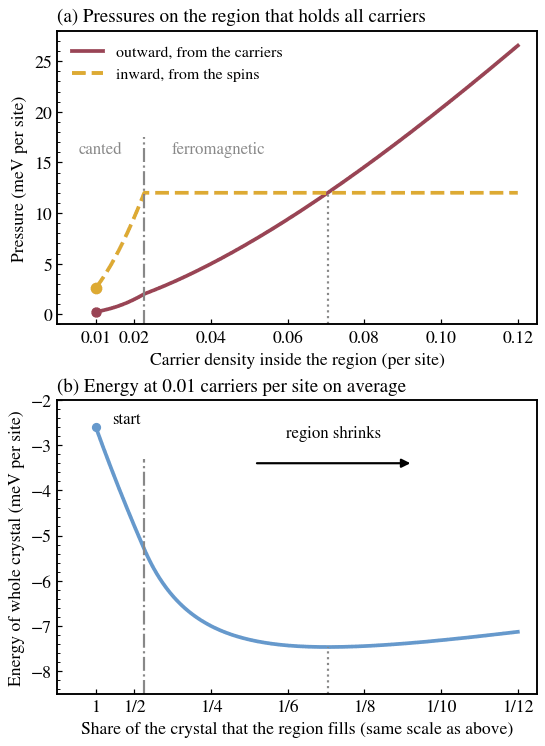

**The need.** An antiferromagnetic crystal is to be doped so that its carriers gather in ferromagnetic regions, with as many carriers as possible. These regions may fill at most one fifth of the volume. The limit must hold even if defects stop the gathering early, with up to 0.05 eV per carrier still to be gained. Doping can be controlled to ±0.0005 carriers per site. Which average density should be ordered?

The curves come from a model of a simple cubic crystal at zero temperature. Its spins are classical, and each carrier's spin is locked to the local moment. Energies are measured from the undoped antiferromagnet.

**Follow one carrier.** It starts at the dots, with the carriers spread over the whole crystal at 0.01 per site. The neighbouring spins are canted, so it hops at only a fraction $c$ of its full rate. The yellow curve reveals that fraction. Its height is the energy spent per site on turning the spins away from antiferromagnetic order, which grows as $c^2$ and reaches 12 meV at full alignment. The starting height of about 2.6 meV gives

$$c=\sqrt{2.6/12}\approx0.47 .$$

Now the region holding the carriers shrinks. More carriers per site pull the spins further into line, and our carrier hops more freely. This feedback lets the yellow curve climb away from the red one, so crowding encourages more crowding.

At the dash-dotted line the spins are parallel and hopping can improve no further. Yet the energy in panel (b) keeps falling, because each carrier now has fewer sites to keep aligned. Its share of the magnetic cost is 12 meV divided by the density: 0.30 eV at 0.04 carriers per site, and less as the region contracts. Against this works the Pauli principle, which forces the crowded carriers into higher band states. Our carrier's journey ends where the red curve meets the yellow one.

**Make the figure serve other dopings.** The emptied part of the crystal contributes no energy, so the energy per carrier depends only on the density inside the region. Dividing the scale of panel (b) by 0.01 turns each 1 meV per site into 0.1 eV per carrier, and this holds for any average doping. The fractions under panel (b) belong to 0.01 alone. For another average density $x$ and inside density $n$, the filled share is

$$v=\frac{x}{n}.$$

**Find the worst case.** The permitted 0.05 eV per carrier is 0.5 meV per site in panel (b). Draw a horizontal line that far above the minimum, close to −7 meV. It cuts the falling branch near the tick marked 1/4, which lies below $n=0.04$ in panel (a). A region halted there is already ferromagnetic, but still too large for its carriers. One fifth of the volume then allows

$$x_{\max}=0.20\times0.04=0.008 .$$

Had you used the density at the crossing instead, you would have ordered nearly twice as many carriers, and a halted region would have broken the limit.

**The choice: 0.007 carriers per site.** At the upper end of the doping tolerance, 0.0075, a halted region fills $0.0075/0.04\approx19\%$. If the cut were really at 0.038, a plausible reading error, the share would be 19.7%, still inside the limit. At the nominal doping, a region that completes its contraction fills only about 10%.

The wide gap between halted and finished regions comes from the shallow minimum. Between $n=0.04$ and the crossing, a carrier's magnetic cost drops by about 0.13 eV, but its total energy drops by only 0.05 eV. The other 0.08 eV goes into higher band states. A small energy allowance therefore demands a large allowance in volume.

The margin covers doping, reading and early halting, but not the carriers' Coulomb repulsion or the energy of the region's surface, both absent from the model. Repulsion would forbid one macroscopic region and favour small ones. It also opposes crowding, so a real crystal would need its own balance density before this order could be placed.